# Thermal placement error of domains between guides

## Result

Two rigidly pinned guide domains enclose a row of free block-copolymer domains. Neighbours are joined by $n$ equal harmonic springs of stiffness $k$. In thermal equilibrium at temperature $T$, domain $j$ has the placement variance

$$\sigma_j^2=\frac{k_BT}{k}\,\frac{j(n-j)}{n},\qquad j=0,1,\dots,n .$$

**Largest error.** Completing the square gives

$$j(n-j)=\frac{n^2}{4}-\left(j-\frac n2\right)^2 .$$

The variance is therefore largest as close to the middle as the integer $j$ allows:

$$\sigma_{\max}^2=\frac{k_BT}{4k}\times\begin{cases} n, & n\ \text{even}\\[2pt] n-1/n, & n\ \text{odd.}\end{cases}$$

**Limit on multiplication.** Let $s$ be the largest root-mean-square displacement allowed for any domain, and define $N_*=4ks^2/k_BT$. For even $n$ the tolerance is met if and only if

$$n\le N_*=\frac{4ks^2}{k_BT}.$$

For odd $n$ the condition is $n-1/n\le N_*$. Since $n-1/n<n$, the condition $n\le N_*$ is sufficient for odd $n$ too, but not necessary. If a specification demands $3\sigma\le t$, insert $s=t/3$.

## Model and conventions

- "Domain" means one of the two block species, so there is one domain per period $L$. Domains $0$ and $n$ are the guides and domains $1,\dots,n-1$ are free. The guides are $n$ periods apart, which makes the multiplication factor $n$.
- Each domain is a straight, rigid segment with one coordinate $x_i$, measured across the lines. The stiffness $k$ belongs to the whole segment.
- The coordinates are classical and range over the whole real line.
- The guides sit at $x_0=0$ and $x_n=D$ and do not fluctuate.

The elastic energy is

$$U=\frac k2\sum_{i=0}^{n-1}(x_{i+1}-x_i-L)^2 .$$

Write $x_i=iD/n+u_i$, so that $u_0=u_n=0$, and let $\delta=D/n-L$ be the mismatch per period. Then

$$U=\frac{kn\delta^2}{2}+k\delta\sum_{i=0}^{n-1}(u_{i+1}-u_i)+\frac k2\sum_{i=0}^{n-1}(u_{i+1}-u_i)^2 .$$

The middle sum telescopes to $u_n-u_0=0$, and the first term is constant. The fluctuations thus follow from the last term alone, whatever the mismatch. That term is even in the $u_i$, so $\langle u_i\rangle=0$ and $\sigma_j^2=\langle u_j^2\rangle$. Below, $\beta=1/k_BT$.

## Derivation 1: integrate out the neighbours

Fix domain $j$ at displacement $u$. The Boltzmann factor then splits into a left part with $j$ springs and a right part with $n-j$ springs, which share no free coordinate. Let $Z_r(u)$ be the integral of the Boltzmann factor of $r$ springs over their $r-1$ inner coordinates, with one end at $0$ and the other at $u$. The probability density of $u_j$ is

$$p(u)\propto Z_j(u)\,Z_{n-j}(u).$$

The right part has its fixed end on the other side, but the energy depends on squared differences, so the same function applies.

**Claim.** $Z_r(u)=C_r\exp\!\left(-\dfrac{\beta k u^2}{2r}\right)$, with $C_r$ independent of $u$.

For $r=1$ this is the Boltzmann factor of one spring, with $C_1=1$. Suppose it holds for $r$. Adding one spring gives

$$Z_{r+1}(u)=C_r\int_{-\infty}^{\infty}dv\,\exp\!\left\{-\frac{\beta k}{2}\left[\frac{v^2}{r}+(u-v)^2\right]\right\}.$$

The bracket is

$$\frac{v^2}{r}+(u-v)^2=\frac{r+1}{r}\left(v-\frac{r\,u}{r+1}\right)^2+\frac{u^2}{r+1}.$$

The Gaussian integral over $v$ contributes a factor $\sqrt{2\pi r/[\beta k(r+1)]}$, which does not depend on $u$. What remains is $\exp\{-\beta k u^2/[2(r+1)]\}$, so the claim holds for $r+1$ and, by induction, for every $r\ge1$.

Now multiply the two parts:

$$p(u)\propto\exp\!\left[-\frac{\beta k u^2}{2}\left(\frac1j+\frac1{n-j}\right)\right]=\exp\!\left[-\frac{\beta k\,n\,u^2}{2j(n-j)}\right].$$

This is a Gaussian of variance

$$\sigma_j^2=\frac{k_BT}{k}\,\frac{j(n-j)}{n}$$

for $1\le j\le n-1$. At $j=0$ and $j=n$ the formula gives zero, as the pinned guides require.

## Derivation 2: sum over normal modes

Collect the free displacements in a vector $\mathbf u$. The fluctuating energy is $U=\tfrac k2\,\mathbf u^{\mathsf T}\mathbf K\mathbf u$, where $\mathbf K$ has $2$ on the diagonal, $-1$ beside it and $0$ elsewhere.

**Modes.** Let $\theta_m=\pi m/n$ with $m=1,\dots,n-1$. The vector with components $\sin(j\theta_m)$ vanishes at $j=0$ and $j=n$, and

$$2\sin(j\theta_m)-\sin((j+1)\theta_m)-\sin((j-1)\theta_m)=(2-2\cos\theta_m)\sin(j\theta_m).$$

It is an eigenvector of $\mathbf K$ with eigenvalue $\lambda_m=4\sin^2(\theta_m/2)$. These $n-1$ eigenvalues are distinct and $\mathbf K$ is symmetric, so the vectors are orthogonal and form a complete set. For the norm, use $\sum_{j=1}^{n-1}\cos(2\pi mj/n)=-1$:

$$\sum_{j=1}^{n-1}\sin^2(j\theta_m)=\frac{n-1}{2}+\frac12=\frac n2 .$$

**Equipartition.** Expand $u_j=\sqrt{2/n}\,\sum_m a_m\sin(j\theta_m)$. This is an orthogonal change of variables, and it gives $U=\tfrac k2\sum_m\lambda_m a_m^2$. The amplitudes are independent Gaussians with $\langle a_m^2\rangle=k_BT/(k\lambda_m)$. Hence

$$\sigma_j^2=\frac{k_BT}{k}\,S_j,\qquad S_j=\frac2n\sum_{m=1}^{n-1}\frac{\sin^2(j\theta_m)}{4\sin^2(\theta_m/2)} .$$

**The sum.** Take the second difference in $j$. From $\sin^2(j\theta)=\tfrac12[1-\cos(2j\theta)]$,

$$\sin^2((j+1)\theta)-2\sin^2(j\theta)+\sin^2((j-1)\theta)=2\sin^2\theta\,\cos(2j\theta).$$

Divide by $4\sin^2(\theta/2)$ and use $\sin^2\theta=4\sin^2(\theta/2)\cos^2(\theta/2)$. The right side becomes $(1+\cos\theta)\cos(2j\theta)$, so

$$S_{j+1}-2S_j+S_{j-1}=\frac2n\sum_{m=1}^{n-1}(1+\cos\theta_m)\cos(2j\theta_m).$$

For $1\le j\le n-1$ the two parts of the sum are:

- $\sum_m\cos(2j\theta_m)=-1$, because the $n$ terms $m=0,\dots,n-1$ add to zero and the term $m=0$ is $1$.
- $\sum_m\cos\theta_m\cos(2j\theta_m)=0$, because replacing $m$ by $n-m$ reverses the sign of the first cosine and preserves the second.

The second difference of $S_j$ is therefore $-2/n$, with $S_0=S_n=0$. The function $j(n-j)/n$ has the same second difference and the same end values. Two such functions differ by a linear function that vanishes at both ends, hence by zero. So $S_j=j(n-j)/n$, and the placement variance is again

$$\sigma_j^2=\frac{k_BT}{k}\,\frac{j(n-j)}{n}.$$

## What each route assumes

Both routes use the premises of the model section: classical equilibrium, harmonic springs of equal stiffness between neighbours, and rigid guides. They use them differently.

**Derivation 1** needs the energy to split at domain $j$, which nearest-neighbour coupling provides. It needs harmonic springs to keep each integral Gaussian. Equal stiffness merely simplifies the result. With stiffnesses $k_i$, the same completion of the square adds compliances $1/k_i$. If $c_L$ and $c_R$ are the summed compliances to the left and right of the domain,

$$\sigma_j^2=k_BT\,\frac{c_Lc_R}{c_L+c_R}.$$

**Derivation 2** needs a quadratic energy whose matrix has the sine vectors as eigenvectors. Equal springs and pinned ends provide this. It does not need the exponent $u^2/r$ of Derivation 1. For example, let every free domain also be tied to its mean position by a spring of stiffness $g$. The eigenvectors stay the same, $k\lambda_m$ becomes $k\lambda_m+g$, and

$$\sigma_j^2=\frac{2k_BT}{n}\sum_{m=1}^{n-1}\frac{\sin^2(j\theta_m)}{k\lambda_m+g}.$$

## Middle domain in fourfold multiplication

Take a model lamellar film of the PS-b-PMMA kind with period 25 nm. Fourfold multiplication sets $n=4$ and a guide spacing of 100 nm for matched guides. There are three free domains, and the middle one is $j=2$. The temperature is 500 K, and the stiffness is assumed to be 0.02 N/m. The numbers below belong to this model.

The thermal energy is 6.90 × 10⁻²¹ J, so $k_BT/k$ is 0.345 nm². For $n=4$ the formula gives:

| Domain $j$ | $j(n-j)/n$ | Variance (nm²) | Rms displacement (nm) |
|---|---|---|---|
| 1 | 3/4 | 0.259 | 0.509 |
| 2 | 1 | 0.345 | 0.588 |
| 3 | 3/4 | 0.259 | 0.509 |

The middle domain has $\sigma_2^2=k_BT/k$, the variance of a single spring with one end fixed. Two springs in series on each side have stiffness $k/2$ per side, and the two sides act in parallel to give $k$. Its $3\sigma$ displacement is 1.76 nm.

The mode picture shows where this motion comes from. At $j=2$ the mode $m=2$ has a node, so modes 1 and 3 carry all the variance. Mode 1, in which all three domains move the same way, supplies 85.4% of it.

**Tolerance.** Let the allowed rms displacement be $s=$ 1 nm. Then $N_*$ is 11.6, and fourfold multiplication meets the tolerance. Even factors are allowed up to 10 and odd factors up to 11. Conversely, for $n=4$ the condition $n\le N_*$ becomes $k\ge k_BT/s^2$, which requires a stiffness of at least 0.00690 N/m.

**Spacing is a different error.** Let $b_i=u_{i+1}-u_i$ be the fluctuation of one spacing. The energy is quadratic in $n-1$ free coordinates, so $\langle U\rangle=(n-1)k_BT/2$. The energy and the constraint $\sum_i b_i=0$ are unchanged when spacings are permuted, so all $n$ spacings have equal variance and $\langle U\rangle=nk\langle b_i^2\rangle/2$. Hence

$$\langle b_i^2\rangle=\frac{k_BT}{k}\left(1-\frac1n\right).$$

This stays below $k_BT/k$ for every $n$, while the midpoint variance grows in proportion to $n$ for even $n$. A bound on the spacing error therefore does not bound the placement error as the multiplication factor rises.

Midpoint placement variance is compared here with the variance of one spacing as $n$ grows, at 500 K and $k=$ 0.02 N/m; the lines are drawn through the values at even $n$. The two agree at $n=2$, but the placement variance then rises in a straight line and crosses the tolerance $s^2$, set by $s=$ 1 nm, at $N_*=$ 11.6. The spacing variance levels off and stays well below that tolerance.

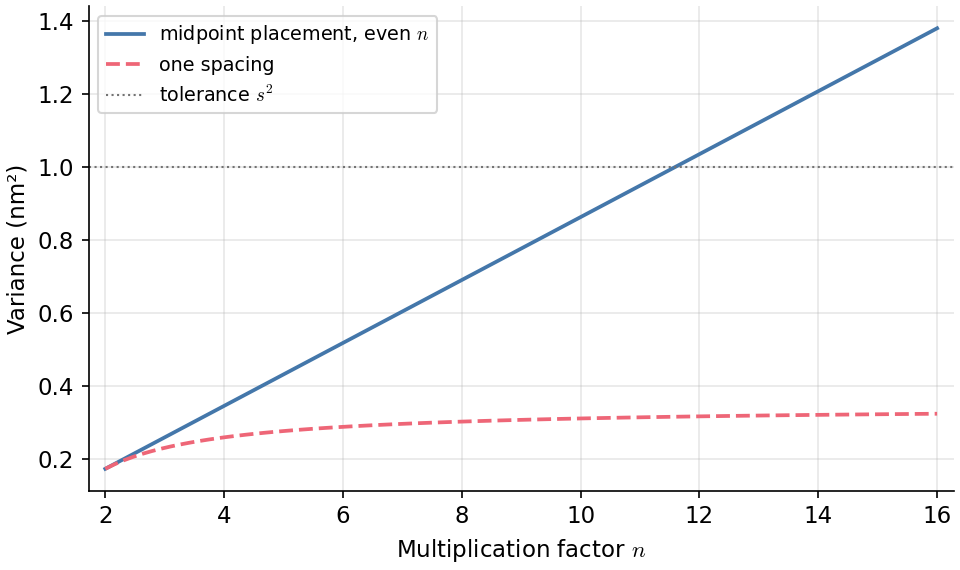

